Pressure exponents of the diffusive transport rate

Dear colleague,

When you raise the total pressure in a transport tube, you slow diffusion and, if the reaction changes the number of moles of gas, at the same time shift the equilibria at its two ends. The combined effect on the amount of solid moved is a power law in each of two limits, and I derive both powers here.

1. Premises and conventions

The transport reaction is

i A(s) + k B(g) = j C(g),

with positive coefficients i, j, k. One end of the tube, the source, holds solid A at temperature T_s. At the other end, the deposit, A is laid down at T_d. I assume the following.

(a) The gas is ideal and contains B and C alone. The solid is pure, with activity one.
(b) Both surfaces are at equilibrium with the gas next to them. No reaction takes place in the gas between them.
(c) The state is steady and one-dimensional, the total pressure P is uniform, and there is no buoyant convection and no thermal diffusion.
(d) The binary diffusion coefficient is D = D°(T) P°/P, where P° is the standard pressure.
(e) You vary P by the filling, at fixed tube geometry and fixed temperature profile.

The coordinate z runs from the source at z = 0 to the deposit at z = L. Molar fluxes J per unit area are positive in this direction. Let x be the mole fraction of C, so that 1 − x is that of B, and let r = P/P°. Subscripts s and d denote source and deposit. The source is the end with the larger equilibrium constant, K_s > K_d.

2. The flux between the two ends

At the deposit, j moles of C turn into i moles of A and k moles of B, and this B must travel back. In the steady state the fluxes do not depend on z, hence

J_B = −(k/j) J_C,  J_A = (i/j) J_C,  (1)

where J_A is the amount of solid deposited per unit area and time.

For j ≠ k the two gas fluxes do not cancel, and the gas as a whole drifts. Fick's law relative to the molar-average motion, with total concentration c = P/(RT), therefore reads

J_C = x (J_B + J_C) − c D dx/dz.  (2)

Insert (1) and collect the terms in J_C:

J_C w(x) = −c D dx/dz,  w(x) = 1 − x + (k/j) x.  (3)

The function w lies between 1 and k/j, so it is positive and we may divide by it. By premise (d),

c D = [P/(RT)] [D°(T) P°/P] = P° D°(T)/(RT).  (4)

The total pressure has dropped out of c D. Separate the variables in (3) and integrate from source to deposit:

J_C Λ = Φ,

Λ = ∫ from 0 to L of RT/(P° D°(T)) dz,

Φ = ∫ from x_d to x_s of dx/w(x).  (5)

With (1), the rate of transport is

J_A = (i/j) Φ/Λ.  (6)

Λ is a diffusion resistance fixed by the geometry and the temperature profile. The whole pressure dependence of the rate thus sits in the end compositions x_s and x_d. For j ≠ k the integral is

Φ = [j/(j − k)] ln[w(x_d)/w(x_s)],  (7)

and for j = k it is x_s − x_d.

3. The compositions at the two ends

The partial pressures are p_C = xP and p_B = (1 − x)P. The law of mass action, K = (p_C/P°)^j / (p_B/P°)^k, becomes

x^j/(1 − x)^k = q,  q = K r^(k − j).  (8)

The left side rises continuously from zero to infinity as x goes from 0 to 1. Each q therefore gives one value of x, and a larger K gives a larger x. This proves x_s > x_d, so Φ is positive and A does move from source to deposit.

4. First limit: C is dilute

Let q be small at both ends and put ε = q^(1/j). The jth root of (8) is

ε = x (1 − x)^(−k/j) = x + (k/j) x² + …

Inversion gives

x = ε − (k/j) ε² + …  (9)

To leading order x = ε, which means p_C = P° K^(1/j) r^(k/j). The partial pressure of C grows as P^(k/j), while D falls as 1/P.

For the rate we need the integral of 1/w from 0 to x, which I call F(x). Since 1/w = 1 + (1 − k/j) x + …, we have

F(x) = x + ½ (1 − k/j) x² + …

Substitute (9). The coefficient of ε² is −k/j + ½(1 − k/j) = ½(1 − 3k/j), so

F = ε + ½ (1 − 3k/j) ε² + …

Now Φ = F(x_s) − F(x_d), and (6) becomes

J_A = [i/(jΛ)] (ε_s − ε_d) [1 + ½ (1 − 3k/j)(ε_s + ε_d) + …].  (10)

Both ε_s and ε_d carry the same power of pressure, because ε = K^(1/j) r^((k − j)/j). The leading term is therefore

J_A = [i/(jΛ)] [K_s^(1/j) − K_d^(1/j)] r^(k/j − 1).  (11)

When C is dilute at both ends, the rate varies as P^(k/j − 1).

5. Second limit: B is nearly consumed

Let q be large at both ends. The small quantity is now y = 1 − x, the mole fraction of B. Equation (8) gives

y = q^(−1/k) (1 − y)^(j/k),

and to leading order

y = q^(−1/k) = K^(−1/k) r^(j/k − 1).  (12)

In this limit w tends to k/j over the whole range of integration. With dx = −dy,

Φ = (j/k)(y_d − y_s).

The factor j/k comes from the drift of the gas in (2). Insert this and (12) into (6):

J_A = [i/(kΛ)] [K_d^(−1/k) − K_s^(−1/k)] r^(j/k − 1).  (13)

When B is nearly consumed at both ends, the rate varies as P^(j/k − 1). Here the returning B is the dilute species, and its difference in mole fraction sets the rate.

6. Between the limits

You can also have the exponent at any conversion. Take the logarithm of (8) and differentiate at constant K:

[j/x + k/(1 − x)] dx = (k − j) d ln r,

so that

dx/d ln r = (k − j) x(1 − x)/[j(1 − x) + kx].  (14)

By (5), dΦ/d ln r is the value of (1/w) dx/d ln r at the source minus its value at the deposit. Since w = [j(1 − x) + kx]/j, the local exponent n = d ln J_A/d ln P is

n = j(k − j) [g(x_s) − g(x_d)]/Φ,

g(x) = x(1 − x)/[j(1 − x) + kx]².  (15)

Both limits follow from this formula. For dilute C, g = x/j² and Φ = x_s − x_d to leading order, which gives n = k/j − 1. For dilute B, g = y/k² and Φ = (j/k)(y_d − y_s), which gives n = j/k − 1.

Three consequences help in planning a pressure series.

If j = k, then (8) contains no pressure, and n = 0 at every conversion.

If j ≠ k, the two limiting exponents, (k − j)/j and (j − k)/k, have opposite signs.

If j ≠ k, there is also a pressure of maximum rate. As P goes to zero or to infinity at fixed K_s and K_d, both end compositions approach the same pure gas, and Φ goes to zero. In between, Φ is positive and continuous, so it has a maximum, and there g(x_s) = g(x_d).

7. Silicon with SiCl4 at low conversion

The reaction is

Si(s) + SiCl4(g) = 2 SiCl2(g),

so i = 1, k = 1, j = 2, and x is the mole fraction of SiCl2. The dilute limit gives n = 1/2 − 1 = −1/2. The opposite limit, with SiCl4 nearly consumed, gives n = 2 − 1 = +1. By (8), q = K/r, so low conversion is the high-pressure side.

Equation (8) is now the quadratic x² + qx − q = 0, with the positive root

x = ½ [−q + √(q² + 4q)].  (16)

Equations (6) and (7) become

J_Si = (1/Λ) ln[(1 − x_d/2)/(1 − x_s/2)],  (17)

and the expansion (10) becomes

J_Si = [(√K_s − √K_d)/(2Λ)] r^(−1/2) [1 − (√K_s + √K_d)/(4√r) + …].  (18)

Take a model tube with the source at 1200 K and the deposit at 1050 K, a diffusion path of 10 cm and a cross-section of 2 cm². The standard pressure is 100 kPa. The equilibrium constants are assumed: K_s = 0.001 and K_d = 10⁻⁵. Also assumed are a linear temperature profile and D°(T) = D_r (T/T_r)², with D_r = 0.5 cm²/s at T_r = 1000 K. The masses below are therefore those of the model.

For the linear profile, dz = −L dT/(T_s − T_d), and the integrand in Λ is proportional to 1/T. Hence

Λ = R T_r² L ln(T_s/T_d)/[P° D_r (T_s − T_d)] = 148 m² s/mol.

At P = 100 kPa, equation (16) gives x_s = 0.0311 and x_d = 0.00316. Multiply (17) by the cross-section, the molar mass of silicon and a running time of 36000 s. The deposited mass is 19.27 mg. The leading power law alone gives 19.44 mg, and the bracket in (18) lowers this by 0.87 percent.

Now fill the tube to P = 400 kPa at the same temperatures. The source composition falls to x_s = 0.0157, and (17) gives 9.677 mg in the same time. The ratio of the two masses is 0.5022, against (P2/P1)^(−1/2) = 0.5000 from the limiting law, where P1 and P2 are the first and second pressures. The mean exponent between the two fillings, ln(m2/m1)/ln(P2/P1) with m1 and m2 the corresponding masses, is −0.4968, against the limiting value −1/2.

Equation (15) gives the local exponent n between the two limits, plotted here against the total pressure for the silicon reaction, with K_s = 0.001 and K_d = 10⁻⁵ held fixed. As P rises, n falls from near +1 to near −1/2, and it crosses zero at the pressure of maximum rate.

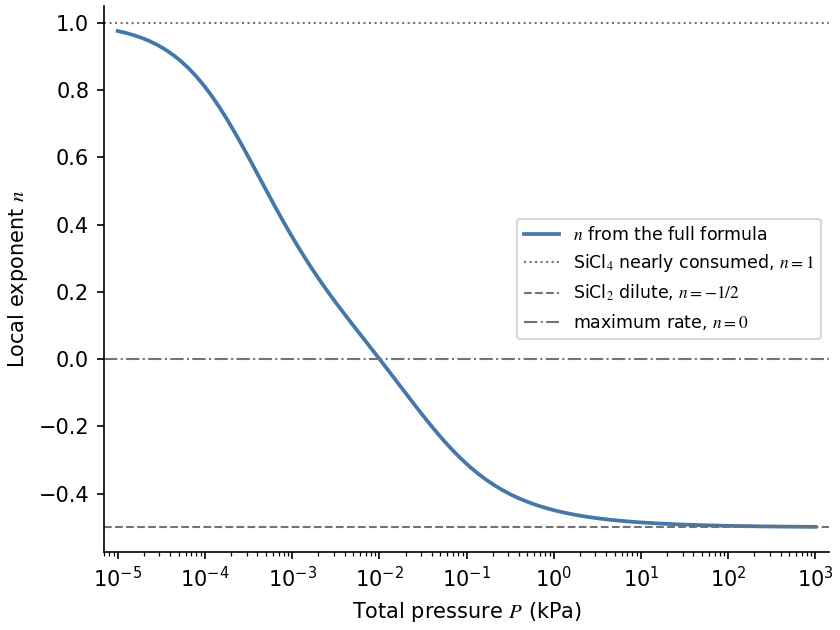

